# Loss-function peak at a zero of the dielectric function

**Question.** A solid has the relative permittivity $\varepsilon(\omega)=\varepsilon_1(\omega)+i\varepsilon_2(\omega)$. At $\omega_L>0$ the real part passes through zero with positive slope, and the absorption there is weak.

(a) Relate the loss function $L(\omega)=\mathrm{Im}[-1/\varepsilon(\omega)]$ to the energy absorbed in a longitudinal field.
(b) Find the shape, height, full width at half maximum and area of the peak of $L$ at $\omega_L$.
(c) Find the complex frequency of the longitudinal mode.
(d) Apply the results to a free Drude metal.
(e) Show how a bound-electron term changes the position and area of the peak.
(f) Evaluate a model of silver in which a d-band term pulls the plasmon to 3.8 eV.

## Premises and conventions

Fields vary as $e^{-i\omega t}$, so absorption means $\varepsilon_2>0$ at real $\omega>0$. The medium is linear, isotropic and local, with $\mathbf D=\varepsilon_0\varepsilon(\omega)\boldsymbol{\mathcal E}$. SI units are used.

Write $x=\omega-\omega_L$ and
$$e=\varepsilon_2(\omega_L)>0,\qquad s=\left.\frac{d\varepsilon_1}{d\omega}\right|_{\omega_L}>0 .$$

Let $\ell$ be a frequency scale such that, for real $|x|\le \ell/2$,
$$|\varepsilon_1-sx|\le \frac{s x^2}{\ell},\qquad |\varepsilon_2-e|\le \frac{e|x|}{\ell}. \tag{1}$$

The continuation of $\varepsilon$ to complex $x$ is taken to be analytic for $|x|\le\ell/2$, with
$$|\varepsilon-(sx+ie)|\le \frac{s|x|^2+e|x|}{\ell}. \tag{2}$$

Weak absorption means that
$$\kappa=\frac{e}{s\ell}\ll1 .$$
The results of (b) and (c) are leading-order results for $\kappa\to0$. By (1), $|d\varepsilon_2/d\omega|$ at $\omega_L$ is at most $e/\ell=\kappa s$, so the premises also make the slope of $\varepsilon_2$ small compared with $s$.

## (a) Meaning of the loss function

The mean power absorbed per volume is
$$P=\tfrac12\mathrm{Re}\left[\boldsymbol{\mathcal E}^*\cdot(-i\omega\mathbf D)\right]=\tfrac12\omega\varepsilon_0\varepsilon_2|\boldsymbol{\mathcal E}|^2 .$$

In a longitudinal field, external charge fixes $\mathbf D$ through $\nabla\cdot\mathbf D=\rho_{\rm ext}$. Inserting $\boldsymbol{\mathcal E}=\mathbf D/(\varepsilon_0\varepsilon)$ gives
$$P=\frac{\omega|\mathbf D|^2}{2\varepsilon_0}\,\frac{\varepsilon_2}{\varepsilon_1^2+\varepsilon_2^2}.$$

Since $-1/\varepsilon=-(\varepsilon_1-i\varepsilon_2)/(\varepsilon_1^2+\varepsilon_2^2)$, the last fraction is the loss function:
$$L(\omega)=\frac{\varepsilon_2}{\varepsilon_1^2+\varepsilon_2^2}. \tag{3}$$

## (b) Shape, height, width and area

**Shape.** Take the window $|x|\le\Delta$ with $\Delta=\ell\sqrt\kappa$ and $\kappa\le1/16$, so that $\Delta\le\ell/4$. By (1), $\varepsilon_1$ equals $sx$ and $\varepsilon_2$ equals $e$, each up to a factor between $1-\sqrt\kappa$ and $1+\sqrt\kappa$. Both terms in the denominator of (3) are non-negative, so
$$\frac{1-\sqrt\kappa}{(1+\sqrt\kappa)^2}\,L_0\le L\le\frac{1+\sqrt\kappa}{(1-\sqrt\kappa)^2}\,L_0,\qquad L_0(x)=\frac{e}{s^2x^2+e^2}. \tag{4}$$

Both outer factors tend to 1 as $\kappa\to0$. Dividing numerator and denominator of $L_0$ by $s^2$ displays the Lorentzian:
$$L_0(x)=\frac1s\,\frac{e/s}{x^2+(e/s)^2}.$$

**Height.** $L_0$ is largest at $x=0$, where it equals $1/e$. The full loss function has the same value there because $\varepsilon_1(\omega_L)=0$. By (4), its maximum in the window tends to this value in relative terms. Hence
$$L_{\max}=\frac1{\varepsilon_2(\omega_L)} .$$

**Width.** Half height requires $s^2x^2+e^2=2e^2$, so $x=\pm e/s$. The full width at half maximum is
$$w=\frac{2\varepsilon_2(\omega_L)}{s}. \tag{5}$$

The corrections to this width vanish with $\kappa$. By (4), $L$ is below half height for $2e/s\le|x|\le\Delta$ when $\kappa$ is small enough, since $L_0\le1/(5e)$ there. For $|x|\le2e/s$, the condition $L=1/(2e)$ in (3) reads
$$\varepsilon_1^2=\varepsilon_2(2e-\varepsilon_2)=e^2-(\varepsilon_2-e)^2 .$$
Here $|\varepsilon_2-e|\le2\kappa e$ and $\varepsilon_1=sx[1+O(\kappa)]$, which gives $x=\pm(e/s)[1+O(\kappa)]$.

**Area.** The substitution $y=sx/e$ gives
$$\int_{-\Delta}^{\Delta}L_0\,dx=\frac1s\int_{-s\Delta/e}^{s\Delta/e}\frac{dy}{1+y^2}=\frac2s\arctan\frac{s\Delta}{e}. \tag{6}$$

The chosen window has $s\Delta/e=1/\sqrt\kappa$, which tends to infinity. With (4), the area under the peak is therefore
$$A_L=\frac{\pi}{s}. \tag{7}$$
The height varies as $1/\varepsilon_2$ and the width as $\varepsilon_2$, so the leading-order area depends on the slope alone.

## (c) The longitudinal mode

Without external charge, $\nabla\cdot\mathbf D=0$. A longitudinal plane wave has $\boldsymbol{\mathcal E}$ parallel to its wavevector $\mathbf k\ne0$. Gauss's law then gives $ik\varepsilon_0\varepsilon\mathcal E=0$, and a non-zero field requires
$$\varepsilon(\omega)=0 .$$

The linear function $f_0(x)=sx+ie$ vanishes at $x_0=-ie/s$. To show that the full $\varepsilon$ has a zero close by, consider the circle $|x-x_0|=\rho e/s$ with $0<\rho\le1$. On it $|f_0|=\rho e$ and $|x|\le2e/s$, so (2) gives
$$|\varepsilon-f_0|\le\frac1\ell\left(\frac{4e^2}{s}+\frac{2e^2}{s}\right)=6\kappa e .$$

For $6\kappa<\rho\le1$ this is smaller than $|f_0|$. Rouché's theorem then places one zero of $\varepsilon$ inside the circle. Letting $\rho$ approach $6\kappa$ bounds the displacement from $x_0$ by $6\kappa e/s$. To leading order,
$$\omega=\omega_L-i\frac{\varepsilon_2(\omega_L)}{s}. \tag{8}$$

The field amplitude decays as $e^{-(e/s)t}$ and its square as $e^{-2(e/s)t}$. The width (5) is thus the decay rate of $|\mathcal E|^2$.

## (d) Free Drude metal

For plasma frequency $\omega_p$ and collision rate $\gamma<\omega_p$,
$$\varepsilon=1-\frac{\omega_p^2}{\omega(\omega+i\gamma)},\qquad
\varepsilon_1=1-\frac{\omega_p^2}{\omega^2+\gamma^2},\qquad
\varepsilon_2=\frac{\omega_p^2\gamma}{\omega(\omega^2+\gamma^2)} .$$

The zero of $\varepsilon_1$ obeys $\omega_L^2+\gamma^2=\omega_p^2$. Inserting this in $\varepsilon_2$ and in $d\varepsilon_1/d\omega=2\omega_p^2\omega/(\omega^2+\gamma^2)^2$ yields
$$\varepsilon_2(\omega_L)=\frac{\gamma}{\omega_L},\qquad s=\frac{2\omega_L}{\omega_p^2}.$$

For $\gamma\ll\omega_p$, $\omega_L\to\omega_p$ and $s\to2/\omega_p$. The peak then has
$$L_{\max}=\frac{\omega_p}{\gamma},\qquad w=\gamma,\qquad A_L=\frac{\pi\omega_p}{2}. \tag{9}$$

The mode can be checked independently. Setting $\varepsilon=0$ gives $\omega^2+i\gamma\omega-\omega_p^2=0$, whose root with positive real part is
$$\omega=\sqrt{\omega_p^2-\gamma^2/4}-\frac{i\gamma}{2}.$$
Its imaginary part agrees with (8), since $e/s\to\gamma/2$.

## (e) Effect of bound electrons

Let bound electrons add a susceptibility $\chi(\omega)$. To leading order in the damping, take $\chi$ real near $\omega_L$ and write
$$\varepsilon_1=1+\chi(\omega)-\frac{\omega_p^2}{\omega^2}.$$

With $\chi_L=\chi(\omega_L)>-1$, the zero satisfies
$$\omega_L=\frac{\omega_p}{\sqrt{1+\chi_L}} .$$

Differentiating $\varepsilon_1$ and replacing $\omega_p^2$ by $\omega_L^2(1+\chi_L)$ gives
$$s=\frac{2\omega_p^2}{\omega_L^3}+\chi'_L=\frac{2}{\omega_L}\left[1+\chi_L+\tfrac12\omega_L\chi'_L\right],$$
where $\chi'_L=d\chi/d\omega$ at $\omega_L$. Equation (7) becomes
$$A_L=\frac{\pi\omega_L/2}{1+\chi_L+\frac12\omega_L\chi'_L}. \tag{10}$$

For an oscillator $\chi=a/(\omega_0^2-\omega^2)$ with $a>0$ and $\omega_L<\omega_0$, both $\chi_L$ and $\chi'_L$ are positive. The oscillator therefore lowers the plasmon frequency below $\omega_p$. It also reduces the area below $\pi\omega_L/2$, and hence below the free-metal value $\pi\omega_p/2$.

## (f) Numerical illustration: a model of silver

Use photon energy $E=\hbar\omega$. The slope is now $s_E=d\varepsilon_1/dE$, and widths and areas are energies. The zero of $\varepsilon_1$ is prescribed at $E_L=$ 3.8 eV. One oscillator represents the d-band onset:
$$\varepsilon(E)=1-\frac{E_p^2}{E(E+ig)}+\frac{a}{E_0^2-E^2-iGE}. \tag{11}$$

The assumed model parameters are

- free-electron plasma energy $E_p=$ 9 eV,
- free-electron damping $g=$ 0.05 eV,
- oscillator energy $E_0=$ 5 eV,
- oscillator damping $G=$ 0.1 eV.

The results below belong to this model.

**Oscillator strength.** Put $D=E_0^2-E_L^2$ and $N=D^2+G^2E_L^2$. The real part of the oscillator term at $E_L$ is $aD/N$. The condition $\varepsilon_1(E_L)=0$ fixes
$$a=\left(\frac{E_p^2}{E_L^2+g^2}-1\right)\frac ND,$$
which gives $a=$ 48.7 eV².

**Slope.** Differentiating the real part of (11) gives
$$s_E=\frac{2E_p^2E_L}{(E_L^2+g^2)^2}+\frac{2aE_L(D^2-G^2E_0^2)}{N^2},$$
with the value $s_E=$ 6.26 eV⁻¹.

**Absorption.** The imaginary part at the zero is
$$\varepsilon_2(E_L)=\frac{E_p^2g}{E_L(E_L^2+g^2)}+\frac{aGE_L}{N},$$
with the value $\varepsilon_2(E_L)=$ 0.240. At $E_L$ the slope of $\varepsilon_2$ has a magnitude below one twentieth of $s_E$.

**Peak and mode.**

| Quantity | Formula | Value |
|---|---|---|
| Height | $1/\varepsilon_2$ | 4.17 |
| Full width | $2\varepsilon_2/s_E$ | 0.0766 eV |
| Area | $\pi/s_E$ | 0.502 eV |
| Imaginary part of mode energy | $-\varepsilon_2/s_E$ | −0.0383 eV |
| Decay time of $\lvert\mathcal E\rvert^2$ | $\hbar s_E/(2\varepsilon_2)$ | 8.59 fs |

**Check against the full model.** Solving $L=1/(2\varepsilon_2(E_L))$ with the complete expression (11) gives a full width of 0.0765 eV, which agrees with the table to within one part in a hundred.

Integrating the complete loss function over $E_L\pm$ 0.3 eV gives 0.462 eV. The Lorentzian result (6) for the same window is 0.462 eV, and the two agree to within one part in fifty.

Inserting the complex mode energy $E_L-i\varepsilon_2/s_E$ in (11) leaves $|\varepsilon|$ below one twentieth of $\varepsilon_2(E_L)$.

**Weight.** A free metal with the same $E_p$ and weak damping would have the peak area $\pi E_p/2=$ 14.1 eV. The area of the pulled plasmon is smaller by a factor of 28.2. Its height is set by $\varepsilon_2(E_L)$ alone and its width by the ratio $\varepsilon_2(E_L)/s_E$, while its reduced area follows from the steeper zero crossing of $\varepsilon_1$.

The plot below shows the loss function of the complete model (11) for oscillator dampings $G$ of 0.1 eV, 0.2 eV and 0.3 eV, with $E_p=$ 9 eV, $g=$ 0.05 eV and $E_0=$ 5 eV held fixed and $a$ adjusted to keep the zero of $\varepsilon_1$ at $E_L=$ 3.8 eV. As $G$ grows, the peak becomes lower and broader while staying close to $E_L$.

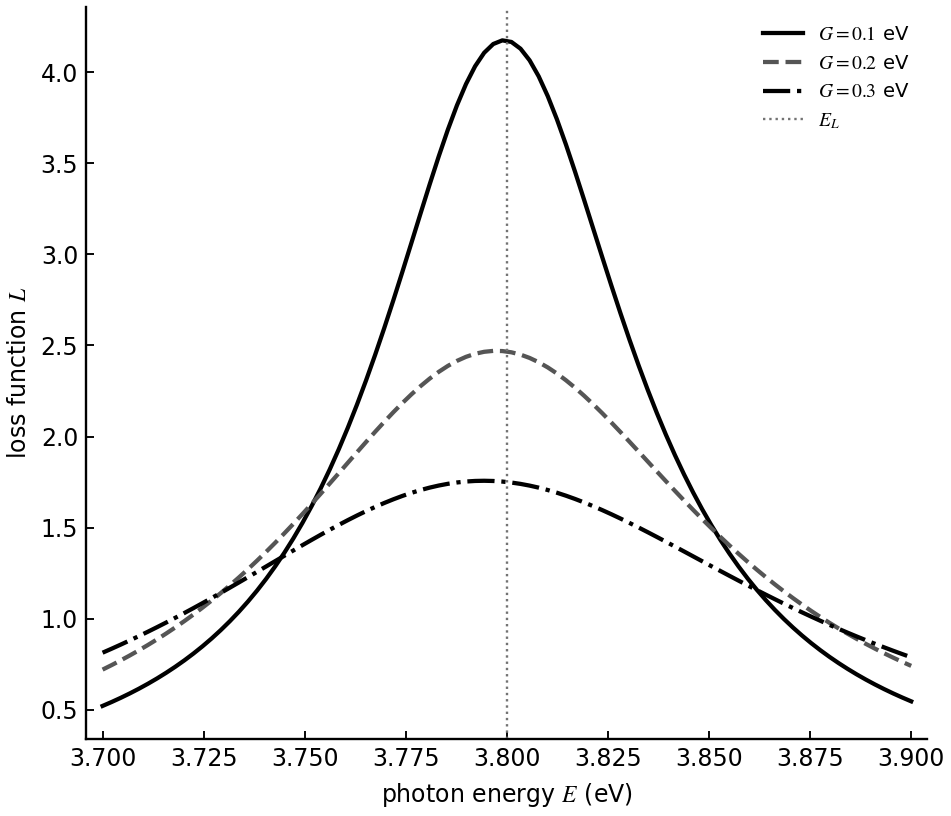

